## How long does Si(100) take to lose its chlorine as HCl, and what does extra hydrogen change?

**Question**

I have two Si(100) samples, both held at 500 °C.

- **Sample A** was dosed with HCl. When the gas is cut, at $t=0$, it carries equal coverages of H and Cl, each 0.3.
- **Sample B** was dosed with HCl and then with atomic hydrogen. At $t=0$ its Cl coverage is also 0.3, but its H coverage is higher than its Cl coverage by 0.2.

Coverage means adsorbed atoms per surface Si atom, and each surface Si atom holds at most one H or Cl. I want to model the clearing under these premises:

- After the gas is cut, adsorbed atoms leave by one path, the desorption of HCl. No H₂ or chlorosilane desorbs, and nothing readsorbs.
- H and Cl stay randomly mixed, so the number of HCl molecules desorbed per surface Si atom and per unit time is $k\,\theta_H\theta_{Cl}$.
- The rate constant is $k=\nu\,e^{-E/k_BT}$, with an assumed prefactor $\nu$ = 10¹⁵ s⁻¹ and an assumed activation energy $E$ = 2.6 eV.

My questions are:

1. How does the Cl coverage fall with time on each sample?
2. How long does each take to reach a Cl coverage of 0.001?
3. If I could choose the hydrogen excess freely, what is the shortest time to that target from the same initial Cl coverage?

---

**Answer**

In this model, sample A needs 24.6 h and sample B needs 2130 s. The excess hydrogen matters most at the end, when sample A is running out of partners for its last chlorine atoms.

### The rate constant

The temperature is $T$ = 773.15 K, so

$k=\nu\,e^{-E/k_BT}$ = 0.0113 s⁻¹.

Coverages are pure numbers, so $k$ has the unit s⁻¹, and so has the desorption rate per surface Si atom.

### One equation instead of two

Each HCl molecule takes away one H and one Cl:

$$\frac{d\theta_{Cl}}{dt}=\frac{d\theta_H}{dt}=-k\,\theta_H\theta_{Cl}.$$

The difference $d=\theta_H-\theta_{Cl}$ therefore stays constant. Put $\theta_H=\theta_{Cl}+d$ and write $\theta$ for $\theta_{Cl}$:

$$\frac{d\theta}{dt}=-k\,\theta(\theta+d),\qquad \theta(0)=c.$$

**Sample B, $d>0$.** Separate the variables and use partial fractions:

$$k\,t=\int_{\theta}^{c}\frac{dx}{x(x+d)}
=\frac1d\int_\theta^c\left(\frac1x-\frac1{x+d}\right)dx
=\frac1d\ln\frac{c\,(\theta+d)}{\theta\,(c+d)}.$$

Exponentiating gives $c(\theta+d)=\theta(c+d)e^{kdt}$. Collect the terms in $\theta$:

$$\boxed{\theta_{Cl}(t)=\frac{d\,c}{(c+d)\,e^{kdt}-c}}$$

**Sample A, $d=0$.** The integral becomes

$$k\,t=\int_\theta^c\frac{dx}{x^2}=\frac1\theta-\frac1c,
\qquad\text{so}\qquad
\boxed{\theta_{Cl}(t)=\frac{c}{1+k\,c\,t}}$$

This is also the limit $d\to0$ of the first formula: there $e^{kdt}\to1+kdt$, the denominator tends to $d(1+kct)$, and $d$ cancels.

With the data above, the two formulas give:

| Time after gas cut (s) | $\theta_{Cl}$, sample A | $\theta_{Cl}$, sample B | $\theta_H$, sample B |
|---:|---:|---:|---:|
| 60 | 0.249 | 0.220 | 0.420 |
| 300 | 0.149 | 0.0878 | 0.288 |
| 900 | 0.0742 | 0.0171 | 0.217 |
| 1800 | 0.0423 | 0.00210 | 0.202 |

On sample A the H coverage equals the Cl coverage at all times. On sample B it tends to $d$, so a hydrogen layer of coverage 0.2 remains when the chlorine has gone.

The curve of sample B becomes a straight line on the logarithmic coverage scale, while that of sample A keeps flattening. Plotted is the Cl coverage of both samples at 500 °C, from the same initial value of 0.3 and with a hydrogen excess of 0.2 on sample B only. Within the time shown, sample B crosses the target coverage of 0.001 and sample A stays well above it.

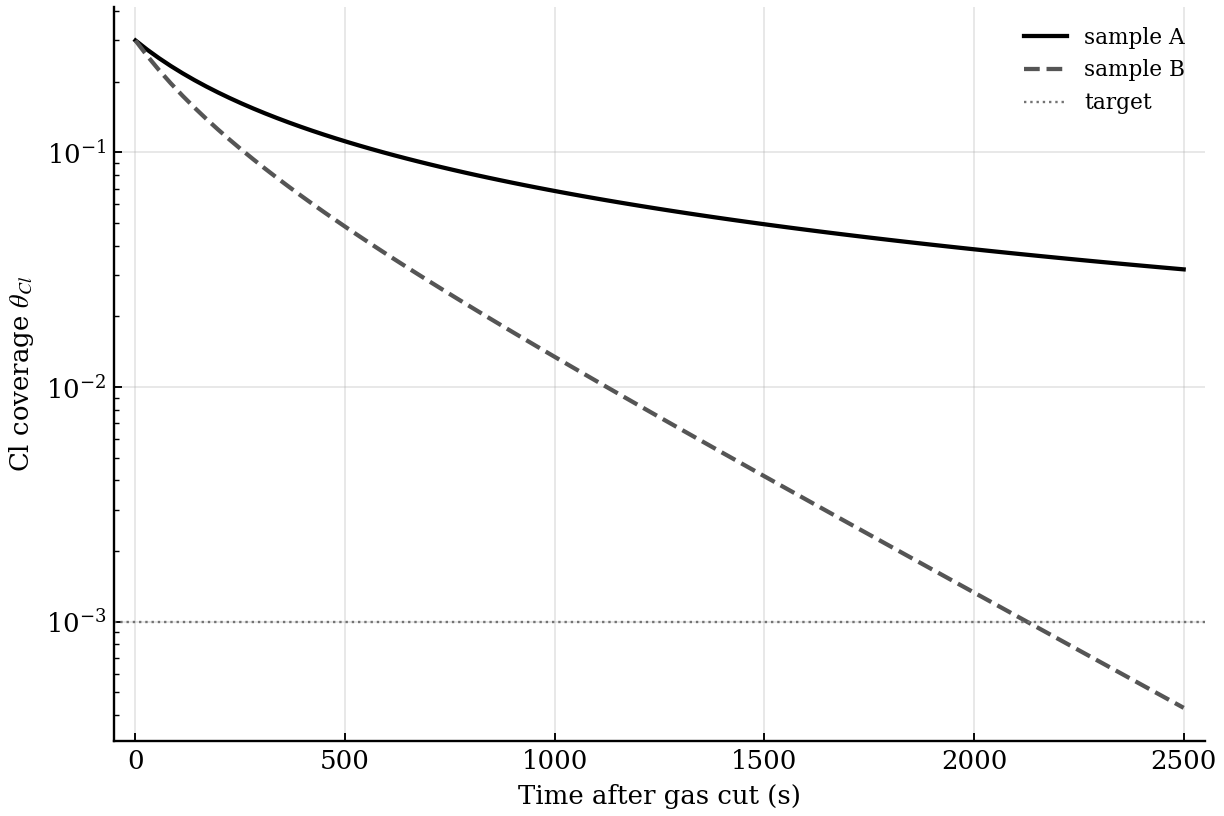

### Time to reach the target

Let $\theta_f$ = 0.001 be the target.

**Sample A:**

$$t_A=\frac1k\left(\frac1{\theta_f}-\frac1c\right)$$

With $1/\theta_f-1/c$ = 997 and $1/k$ = 88.7 s, this is $t_A$ = 8.84 × 10⁴ s, or 24.6 h.

**Sample B:**

$$t_B=\frac1{k\,d}\ln\frac{c\,(\theta_f+d)}{\theta_f\,(c+d)}$$

Here the logarithm is 4.79 and $1/(kd)$ = 444 s, so $t_B$ = 2130 s. Sample B reaches the target sooner by a factor of 41.6.

You can check $t_B$ without the full solution. During the clearing, $\theta_H$ falls from $c+d$ towards $d$, so the fractional loss rate of Cl, $k\theta_H$, lies between $kd$ and $k(c+d)$. Hence

$$\frac{\ln(c/\theta_f)}{k(c+d)}<t_B<\frac{\ln(c/\theta_f)}{kd}.$$

The bounds are 1010 s and 2530 s, and $t_B$ lies between them.

### Why the excess matters most at the end

Compare the two samples at the same Cl coverage $\theta$. Their desorption rates are $k\theta(\theta+d)$ and $k\theta^2$, with the ratio

$$\frac{\text{rate B}}{\text{rate A}}=1+\frac d\theta.$$

At $t=0$ this ratio is 1.67. At the target coverage it is 201.

The next halving, from $\theta_f$ to $\theta_f/2$, shows the same thing in time:

- Sample A needs $\dfrac1k\left(\dfrac2{\theta_f}-\dfrac1{\theta_f}\right)=\dfrac1{k\theta_f}$ = 24.6 h.
- Sample B needs $\dfrac1{kd}\ln\dfrac{\theta_f+2d}{\theta_f+d}$ = 306 s.

Each further halving on sample A takes twice as long as the one before. On sample B the halving time tends to $\ln2/(kd)$ = 308 s, because the Cl coverage tends to the exponential

$$\theta_{Cl}\to\frac{d\,c}{c+d}\,e^{-kdt}.$$

### The shortest possible time

In $k\,t=\int_{\theta_f}^{c}dx/[x(x+d)]$ the integrand falls as $d$ rises, so more excess hydrogen means a shorter time. The limit is set by the sites. At $t=0$ the total coverage is $\theta_H+\theta_{Cl}=2c+d$, which cannot exceed 1, so

$d_{max}=1-2c$ = 0.400.

Put this excess into the formula for $t_B$, with the same $c$ and $\theta_f$:

$$t_{min}=\frac1{k(1-2c)}\ln\frac{c\,(\theta_f+1-2c)}{\theta_f\,(1-c)}$$

This gives $t_{min}$ = 1140 s. Filling all the free sites with hydrogen thus shortens the clearing of sample B by a factor of 1.86.

### Results

| Initial layer | H excess $d$ | Time to $\theta_{Cl}$ = 0.001 (s) |
|---|---:|---:|
| Sample A, HCl dose | 0 | 8.84 × 10⁴ |
| Sample B, HCl then atomic H | 0.2 | 2130 |
| All free sites filled with H | 0.400 | 1140 |

The times in seconds rest on the assumed $\nu$ and $E$. The ratios between them do not, because $k$ cancels: they follow from $c$, $d$ and $\theta_f$.